# Choosing a fixed step length

A hydrogen molecule at its usual bond length, treated by Hartree–Fock theory in the small 6-31G basis, can be optimized with a single angle $\theta$, which mixes an empty orbital into the doubly occupied one. Starting from the orbital that ignores electron repulsion, each step subtracts $s$ times the energy slope $E'(\theta)$. Which $s$ should we fix in advance if four steps must bring the energy within $10^{-4}$ hartree of the minimum?

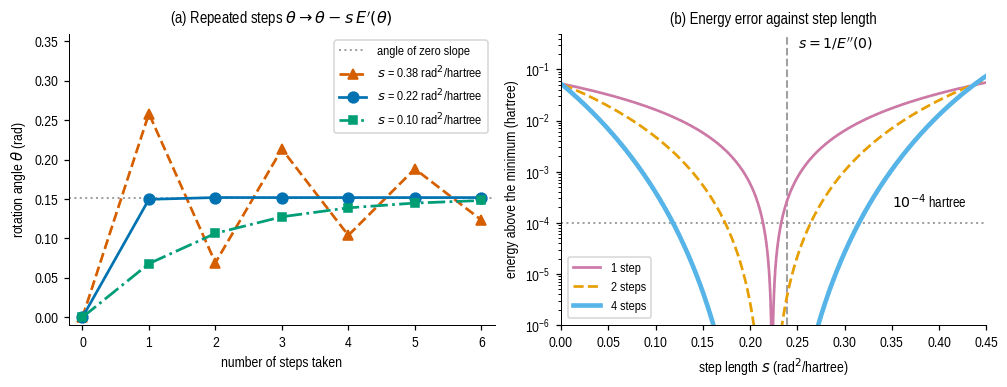

Near the minimum the slope is roughly $k(\theta-\theta_*)$, where $\theta_*$ is the angle of zero slope and $k$ the curvature there. One step therefore multiplies the remaining distance by $1-sk$.

The green squares in panel (a) give $k$. Their distance from the dotted line is about 0.085 rad after one step and 0.045 rad after two, a ratio of 0.53. With $s=0.10$, $1-0.10\,k=0.53$, so $k\approx4.7$ hartree/rad². Two landmarks follow:

- $s=1/k\approx0.21$ removes nearly all of a small error in one step.
- $s=2/k\approx0.43$ reverses the error without shrinking it.

The orange triangles lie between these values: they change sides at every step, yet close in. Near the second landmark in panel (b), the curves cross and their order reverses. Beyond that, extra steps make the result worse.

Now make the choice. Follow the thick light-blue curve to its two crossings with the $10^{-4}$ line. Every $s$ between them meets the target, and the midpoint, which falls close to $1/k$, leaves equal room for error on either side.

In practice $k$ is unknown at the start, but $E''(0)$ can be computed. The dashed vertical line marks the step it suggests. This is longer than $1/k$, because the curvature grows on the way to the minimum. Compare the pink and the dashed orange curves on that line to see how many steps this choice needs.

With several angles sharing one $s$, the direction of largest curvature sets the upper limit.